# Second dissociation of phosphite in the acid balance of nickel-phosphorus plating

## Statement

Let a hypophosphite bath deposit $r$ atoms of phosphorus and evolve $h$ molecules of H₂ for each nickel atom. If all phosphite formed is counted as $\mathrm{H_2PO_3^-}$, the hypophosphite consumed and the protons released per nickel atom are

$$
a=1+\frac{3r}{2}+h,\qquad d_0=2-r .
$$

The acid release $d_0$ does not contain $h$. This independence rests on the assumption that phosphite keeps its second proton. If a fraction $\beta$ of the phosphite is present as $\mathrm{HPO_3^{2-}}$, then $a$ is unchanged, while the acid release becomes

$$
d=2-r+\beta\left(1+\frac r2+h\right),\qquad 
\beta=\frac{u}{1+u},\qquad u=10^{\,\mathrm{pH}-\mathrm{p}K_2}.
$$

To first order in $u$ the correction is

$$
\Delta_1=u\left(1+\frac r2+h\right).
$$

For a deposit with 20 at.% P at pH 4.8, with an assumed $\mathrm{p}K_2$ of 6.5 and an assumed $h$ of 1, the first correction is 0.0424 protons per nickel atom. The full correction is 0.0416, to be added to $d_0=$ 1.75. It raises the acid release by 2.38 %.

## Premises and conventions

- The deposit consists of Ni and neutral P. With atomic fraction $y_\mathrm{P}$ of phosphorus, $r=y_\mathrm{P}/(1-y_\mathrm{P})$.
- Nickel is supplied as $\mathrm{Ni^{2+}}$. Its removal does not change the protonation of any ligand.
- Hypophosphite is counted as $\mathrm{H_2PO_2^-}$. It ends either as deposited P or as phosphite, and phosphite has lost at least its first proton.
- Hydrogen leaves as H₂, and no oxidant other than the species in the balance takes part.
- Volume and pH are held constant by adding base. Here $\mathrm{pH}=-\log_{10}([\mathrm{H^+}]/c^\circ)$ with $c^\circ=1$ mol/L.
- The dissociation constant is the concentration quotient at the temperature and ionic strength of the bath:

$$
K_2=\frac{[\mathrm{H^+}][\mathrm{HPO_3^{2-}}]}{[\mathrm{H_2PO_3^-}]},\qquad
\mathrm{p}K_2=-\log_{10}\frac{K_2}{c^\circ}.
$$

The number $d$ is positive when protons are released. Under these premises it equals the number of hydroxide ions that must be added per nickel atom to hold the pH.

## Proof of the balance

Write the overall reaction per nickel atom as

$$
\mathrm{Ni^{2+}}+a\,\mathrm{H_2PO_2^-}+b\,\mathrm{H_2O}
\longrightarrow
\mathrm{Ni}+r\,\mathrm{P}+h\,\mathrm{H_2}
+(1-\beta)c\,\mathrm{H_2PO_3^-}+\beta c\,\mathrm{HPO_3^{2-}}+d\,\mathrm{H^+}.
$$

Here $c$ is the total phosphite formed. Conservation of phosphorus and oxygen gives

$$
a=r+c,\qquad 2a+b=3c .
$$

Hence $c=a-r$ and $b=a-3r$. The phosphite formed carries $(2-\beta)c$ hydrogen atoms and a charge of $-(1+\beta)c$. Conservation of hydrogen and charge therefore gives

$$
2a+2b=2h+(2-\beta)c+d,
$$

$$
2-a=-(1+\beta)c+d .
$$

Subtracting the second equation from the first removes both $d$ and $\beta c$:

$$
3a+2b-2=2h+3c .
$$

Substitution of $b=a-3r$ and $c=a-r$ gives $2a=2+3r+2h$, so

$$
a=1+\frac{3r}{2}+h,\qquad
c=1+\frac r2+h,\qquad
b=1-\frac{3r}{2}+h .
$$

A negative $b$ means that water is formed. The charge equation then yields

$$
d=2-a+(1+\beta)c=2-r+\beta c .
$$

Setting $\beta=0$ gives $d_0=2-r$. The assumption thus enters through the hydrogen content and charge of phosphite. It cancels from the hypophosphite consumption and remains in the acid release.

## Why hydrogen evolution drops out, and why it returns

The balance with $\beta=0$ is the sum of three reactions. Nickel reduction occurs once per nickel atom:

$$
\mathrm{Ni^{2+}+H_2PO_2^-+H_2O\longrightarrow Ni+H_2PO_3^-+2H^+}.
$$

Phosphorus incorporation occurs $r$ times:

$$
\tfrac32\,\mathrm{H_2PO_2^-}+\mathrm{H^+}
\longrightarrow
\mathrm P+\tfrac12\,\mathrm{H_2PO_3^-}+\tfrac32\,\mathrm{H_2O}.
$$

Hydrogen evolution occurs $h$ times:

$$
\mathrm{H_2PO_2^-+H_2O\longrightarrow H_2PO_3^-+H_2}.
$$

The third reaction replaces one singly charged anion by another and releases no proton. This is the origin of the independence from $h$.

Each of the three reactions nevertheless forms phosphite, in the amounts $1$, $r/2$ and $h$. When the assumption is dropped, a fraction $\beta$ of every phosphite ion formed undergoes

$$
\mathrm{H_2PO_3^-\longrightarrow HPO_3^{2-}+H^+}.
$$

The additional protons are therefore $\beta$, $\beta r/2$ and $\beta h$, with sum $\beta c$. At fixed pH and fixed $r$,

$$
\frac{\partial d}{\partial h}=\beta .
$$

Each additional molecule of H₂ is thus accompanied by $\beta$ protons. Phosphite already in the bath makes no contribution, because constant pH keeps its dissociated fraction constant.

## Proof of the first correction

The definition of $K_2$ gives

$$
\frac{\beta}{1-\beta}=\frac{[\mathrm{HPO_3^{2-}}]}{[\mathrm{H_2PO_3^-}]}
=\frac{K_2}{[\mathrm{H^+}]}=10^{\,\mathrm{pH}-\mathrm{p}K_2}=u .
$$

Solving for $\beta$ and expanding for $u<1$,

$$
\beta=\frac{u}{1+u}=u-u^2+\cdots .
$$

The full correction is $\Delta=\beta c$, and its first term is $\Delta_1=uc$. Their ratio is

$$
\frac{\Delta_1}{\Delta}=1+u .
$$

The first correction therefore exceeds the full one by the relative amount $u$. A rise of one pH unit at constant $\mathrm{p}K_2$ multiplies $\Delta_1$ by ten. A rise of one unit in $\mathrm{p}K_2$ at constant pH divides it by ten.

In the opposite limit, $u\to\infty$, all phosphite is doubly charged and

$$
d\to 3-\frac r2+h .
$$

Each H₂ molecule is then accompanied by one proton.

The plot below shows the full acid release $d$ against pH for $h=0$, 1 and 2, with $r=$ 0.250 and the assumed $\mathrm{p}K_2=$ 6.5 held fixed. At low pH the three curves merge at $d_0=2-r$, so hydrogen evolution has no visible effect. They separate as pH approaches $\mathrm{p}K_2$ and level off one proton apart at high pH.

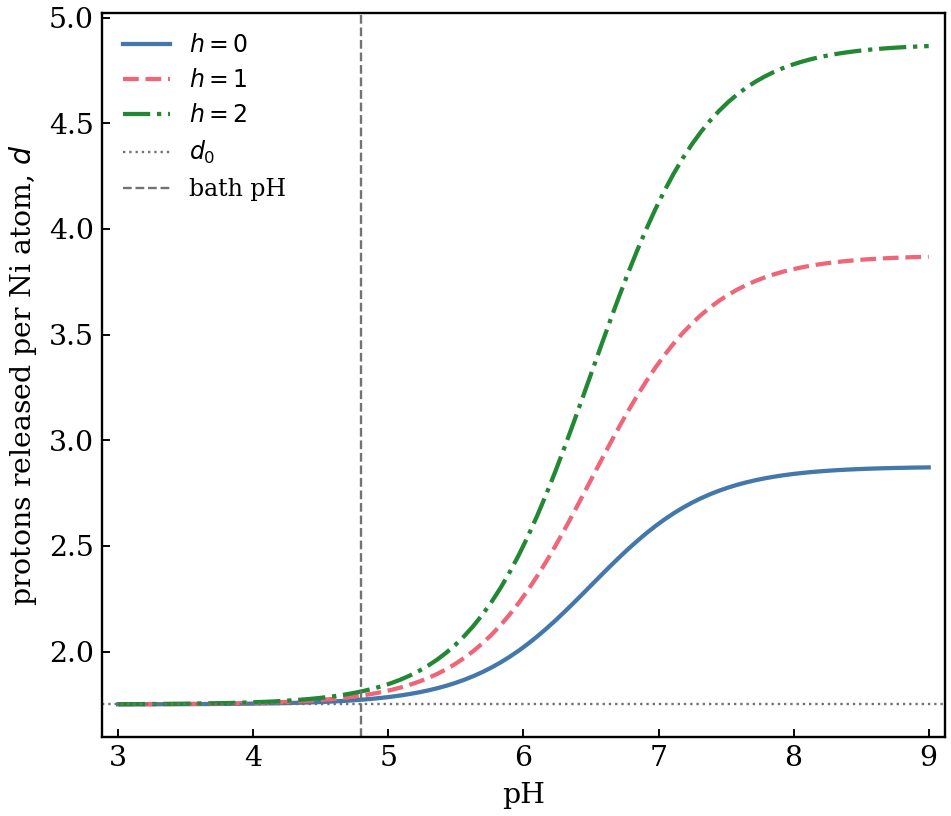

## Size for the high-phosphorus deposit

The composition of 20 at.% P gives $r=$ 0.250. With the assumed $h=$ 1, the balance gives

- hypophosphite consumed: $a=$ 2.38 per Ni;
- phosphite formed: $c=$ 2.12 per Ni;
- acid released with all phosphite as $\mathrm{H_2PO_3^-}$: $d_0=$ 1.75 per Ni.

At pH 4.8 and the assumed $\mathrm{p}K_2=$ 6.5, the ratio of the two phosphite ions is $u=$ 0.0200, and the dissociated fraction is $\beta=$ 0.0196. The corrections are

$$
\Delta_1=0.0424,\qquad \Delta=0.0416,
$$

both in protons per nickel atom. The corrected acid release is $d=$ 1.792. For each mole of nickel deposited, the base demand increases by 41.6 mmol of hydroxide.

The same model gives the following values at neighbouring pH, with $r$, $h$ and $\mathrm{p}K_2$ unchanged.

| pH | $\beta$ | $\Delta_1$ per Ni | $\Delta$ per Ni | $\Delta/d_0$ in % |
|---|---|---|---|---|
| 4.4 | 0.00788 | 0.0169 | 0.0167 | 0.957 |
| 4.8 | 0.0196 | 0.0424 | 0.0416 | 2.38 |
| 5.2 | 0.0477 | 0.107 | 0.101 | 5.80 |

Hydrogen evolution supplies the share $h/c$ of the correction, here 47.1 %. Without hydrogen evolution, at the same pH and composition, the correction would be 0.0220 protons per nickel atom instead of 0.0416.

## Effect of phosphorus content

The relative correction is

$$
\delta=\frac{\Delta}{d_0}
=\frac{\beta(1+r/2+h)}{2-r},\qquad 0\le r<2 .
$$

At fixed $\beta$ and $h$, differentiation gives

$$
\frac{\partial\delta}{\partial r}=\frac{\beta(2+h)}{(2-r)^2}>0 .
$$

Phosphorus incorporation raises $\delta$ in two ways: it adds phosphite, and it consumes protons that would otherwise count in $d_0$. For the present deposit $\delta$ is 2.38 %. For $r=0$, with the same $\beta$ and $h$, it is 1.96 %.

## pH at a chosen tolerance

Let the correction be allowed to reach a fraction $f$ of $d_0$. The condition $\beta c=f(2-r)$ fixes $\beta$, and $u=\beta/(1-\beta)$ then gives

$$
\mathrm{pH}_f=\mathrm{p}K_2+\log_{10}
\frac{f(2-r)}{1+r/2+h-f(2-r)} .
$$

This requires $0<f(2-r)<1+r/2+h$. Since $\beta$ increases with pH, the correction stays below the chosen fraction for $\mathrm{pH}<\mathrm{pH}_f$. For a tolerance of 10 %, the model gives $\mathrm{pH}_f=$ 5.45. This value shifts one for one with the assumed $\mathrm{p}K_2$.